Atom transfer with conserved bond order: barrier and Brønsted slope

A hydrogen atom moves from a silicon atom A to a silicon atom B on a model surface:

A–H + B → A + H–B

B starts with a dangling bond, and A ends with one. The task is to find how the barrier of this transfer depends on its reaction energy. At each "Predict", cover the lines below it and answer before reading on.

1. Premises and conventions

All energies are potential energies per transferred atom, and the reactants have energy zero. ΔE is the energy of the products, so ΔE < 0 means an exothermic transfer. The barrier ΔE* is the highest energy on the path, also measured from the reactants. ln is the natural logarithm.

Premise 1: bond order is conserved. If the new bond H–B has order n, the old bond A–H has order 1 − n. The path runs from n = 0 to n = 1.

Premise 2: a bond of order m between 0 and 1 contributes the energy −V m^p. Here V > 0 is the energy needed to break the full bond, and p > 1 is a constant. The two bonds have parameters V_A, p_A and V_B, p_B, and no other energy changes along the path.

Premise 3: the two bonds share one value of the product

κ = V_A (p_A − 1) = V_B (p_B − 1) > 0.

Premise 4: V_A and V_B are large compared with κ. The derivation takes the limit in which both grow while κ and ΔE stay fixed.

2. The energy along the path

Predict: what is the energy at order n, before any approximation?

Add the two bond energies and shift the sum by V_A, so that the reactants lie at zero:

E_full(n) = V_A − V_A (1 − n)^p_A − V_B n^p_B.

At n = 0 this is 0. At n = 1 it is V_A − V_B, hence

ΔE = V_A − V_B.

A stronger new bond makes the transfer exothermic, as the sign convention requires.

3. Using the large bond energies

By premise 3, p = 1 + κ/V for either bond. Therefore

V m^p = V m exp(x), with x = (κ/V) ln m.

Since m ≤ 1, x is zero or negative.

Predict: which terms survive when V grows at fixed κ?

Taylor's theorem gives exp(x) = 1 + x + ½ x² exp(ξ), with ξ between x and 0. The factor exp(ξ) is at most 1, so

V m^p = V m + κ m ln m + r, where 0 ≤ r ≤ ½ m (κ ln m)²/V.

The first two terms survive. To bound r for every m, differentiate m (ln m)². The derivative is (ln m)(ln m + 2), which vanishes inside the interval at m = e⁻². The function is 4/e² there and tends to zero at both ends, so 4/e² is its maximum. Thus

0 ≤ r ≤ 2κ²/(V e²).

This bound tends to zero as V grows, whatever the bond order.

Now insert the surviving terms for both bonds:

E(n) = V_A − V_A (1 − n) − κ (1 − n) ln(1 − n) − V_B n − κ n ln n.

The terms in V_A and V_B combine to n (V_A − V_B) = n ΔE. The result is

E(n) = n ΔE − κ [n ln n + (1 − n) ln(1 − n)].

The first term is a straight line from reactants to products. The bracket is negative between the ends, so the second term raises the path above that line.

4. The meaning of κ

Predict: where is the top of the path when ΔE = 0, and how high is it?

For ΔE = 0 the energy does not change when n and 1 − n are exchanged. Its second derivative is

d²E/dn² = −κ [1/n + 1/(1 − n)] = −κ/[n(1 − n)] < 0.

A symmetric curve that bends downward everywhere has its maximum at the centre, n = ½. The bracket there equals ln ½ = −ln 2. Call the height of this thermoneutral barrier the intrinsic barrier ΔE₀*:

ΔE₀* = κ ln 2, or κ = ΔE₀*/ln 2.

5. The position of the top for any ΔE

Differentiate E(n). The product rule gives ln n + 1 from the first term in the bracket and −ln(1 − n) − 1 from the second. The constants cancel:

dE/dn = ΔE − κ ln[n/(1 − n)].

Predict: can ΔE be so negative that the path has no interior maximum?

It cannot. As n → 0 the slope tends to +∞, and as n → 1 it tends to −∞. The second derivative found above does not depend on ΔE and is negative, so the slope falls steadily and crosses zero once. Each finite ΔE therefore gives one maximum, at order n*:

ln[n*/(1 − n*)] = ΔE/κ.

Define

y = ΔE/(2κ) = ΔE ln 2/(2ΔE₀*).

Then n*/(1 − n*) = e^(2y), and solving for n* gives

n* = e^(2y)/(1 + e^(2y)) = e^y/(e^y + e^(−y)) = ½ (1 + tanh y).

For an exothermic transfer y < 0 and n* < ½: the new bond is less than half formed at the top. For an endothermic transfer it is more than half formed.

6. The height of the top

Substitute n* into E(n). The condition for the maximum supplies ln n* = 2y + ln(1 − n*), so the bracket becomes

n* ln n* + (1 − n*) ln(1 − n*) = 2y n* + ln(1 − n*).

Since ΔE = 2κy,

ΔE* = 2κy n* − κ [2y n* + ln(1 − n*)] = −κ ln(1 − n*).

The terms in n* have cancelled. From section 5, 1 − n* = 1/(1 + e^(2y)), which leaves

ΔE* = κ ln(1 + e^(2y)).

Predict: how can this be split so that the intrinsic barrier stands by itself?

Take out a factor e^y:

1 + e^(2y) = e^y (e^(−y) + e^y) = e^y · 2 cosh y.

The logarithm of the product is a sum, so

ΔE* = κ ln 2 + κy + κ ln cosh y.

The first term is ΔE₀*, and the second is ΔE/2. Replacing κ by ΔE₀*/ln 2 in the third gives the bond-energy bond-order equation:

ΔE* = ΔE₀* + ΔE/2 + (ΔE₀*/ln 2) ln cosh[ΔE ln 2/(2ΔE₀*)].

The reverse transfer offers a check. Its reaction energy is −ΔE, and its barrier must be ΔE* − ΔE. Changing the sign of ΔE in the equation leaves the cosh term alone and turns +ΔE/2 into −ΔE/2, which lowers the result by ΔE as required.

7. The Brønsted slope

Consider a series of transfers with the same ΔE₀* and different ΔE. Define the slope α = d(ΔE*)/d(ΔE).

Suppose also that the rate constant k is proportional to exp(−ΔE*/k_BT) and the equilibrium constant K to exp(−ΔE/k_BT), with prefactors and temperature T constant through the series. Then d ln k = −d(ΔE*)/k_BT and d ln K = −d(ΔE)/k_BT. Their ratio gives d ln k/d ln K = α, which is the Brønsted slope.

Predict: what does differentiating ln cosh y contribute?

The derivative of ln cosh y with respect to y is tanh y, and dy/d(ΔE) = 1/(2κ). The factor κ cancels:

α = ½ + κ · tanh y · 1/(2κ) = ½ {1 + tanh[ΔE ln 2/(2ΔE₀*)]}.

This is the expression found for n*. The Brønsted slope therefore equals the order of the new bond at the top of the path.

8. Bounds and the absence of an inverted region

An inverted region would be a range in which making ΔE more negative raises the barrier. There α would be negative.

Predict: does the equation allow this?

For finite y, tanh y lies strictly between −1 and 1. Hence

0 < α < 1.

The barrier falls whenever ΔE is lowered, so there is no inverted region. The two limits follow from ΔE* = κ ln(1 + e^(2y)):

ΔE → −∞: ΔE* → 0 and α → 0.
ΔE → +∞: ΔE* − ΔE = κ ln(1 + e^(−2y)) → 0 and α → 1.

In the first limit the forward barrier vanishes, and in the second the reverse barrier does.

9. Numerical illustration: hydrogen between two silicon sites

Take the model surface with these assumed parameters: V_A = 3.2 eV, V_B = 3.5 eV and ΔE₀* = 0.4 eV. The results belong to this model.

The reaction energy is ΔE = V_A − V_B = −0.300 eV. The other two quantities needed are

κ = ΔE₀*/ln 2 = 0.577 eV,
y = ΔE/(2κ) = −0.260.

Predict: is the barrier above or below ΔE₀* + ΔE/2?

It is above, because cosh y > 1 for y ≠ 0 makes the last term positive. The three terms are

ΔE₀* = 0.4 eV,
ΔE/2 = −0.150 eV,
κ ln cosh y = 0.0193 eV.

Their sum is the forward barrier, ΔE* = 0.269 eV. The reverse barrier is ΔE* − ΔE = 0.569 eV. The Brønsted slope, and with it the order of the new bond at the top, is α = n* = 0.373.

The bound of section 3 shows what the limit of large bond energies costs here. Since E_full(n) = E(n) minus the two remainders, the maximum of E_full lies below ΔE* by at most

(2κ²/e²)(1/V_A + 1/V_B) = 0.0539 eV.

Maximizing E_full numerically, with p_A = 1.18 and p_B = 1.16, gives 0.246 eV, which lies within the bound.

Now replace B by a site C with the same κ and an assumed bond energy V_C = 3.6 eV. The reaction energy drops by 0.100 eV.

Predict: does the barrier drop by more or less than α times this amount, with α taken at site B?

It drops by less, because α itself decreases as ΔE is lowered. The equation gives a new barrier of 0.234 eV, a drop of 0.0353 eV, while the product of α and the change in ΔE is 0.0373 eV. At 500 K, with equal prefactors, the transfer to C is faster than the transfer to B by the factor exp[(drop in ΔE*)/k_BT] = 2.27.

The plot below shows the barrier ΔE* against the reaction energy ΔE, with the intrinsic barrier fixed at ΔE₀* = 0.4 eV. The curve touches the straight line ΔE₀* + ΔE/2 at ΔE = 0 and lies above it everywhere else. It rises throughout, approaching 0 on the exothermic side and ΔE on the endothermic side.

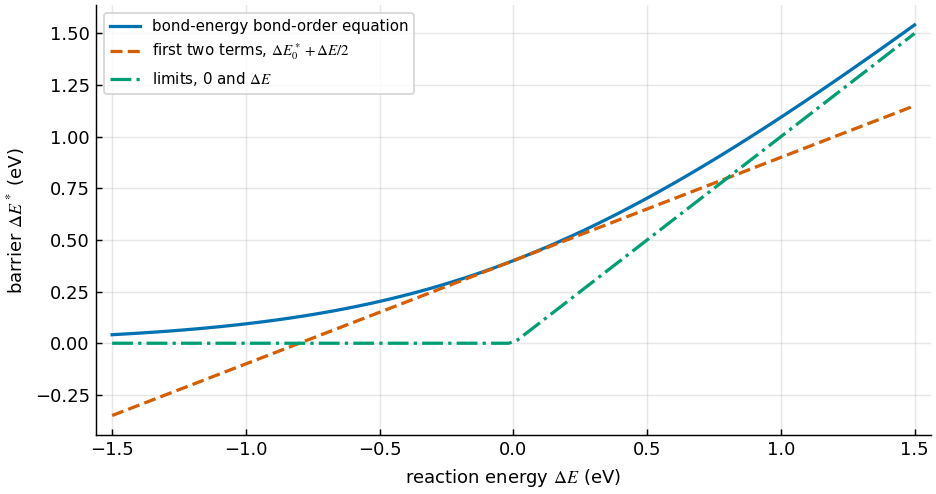

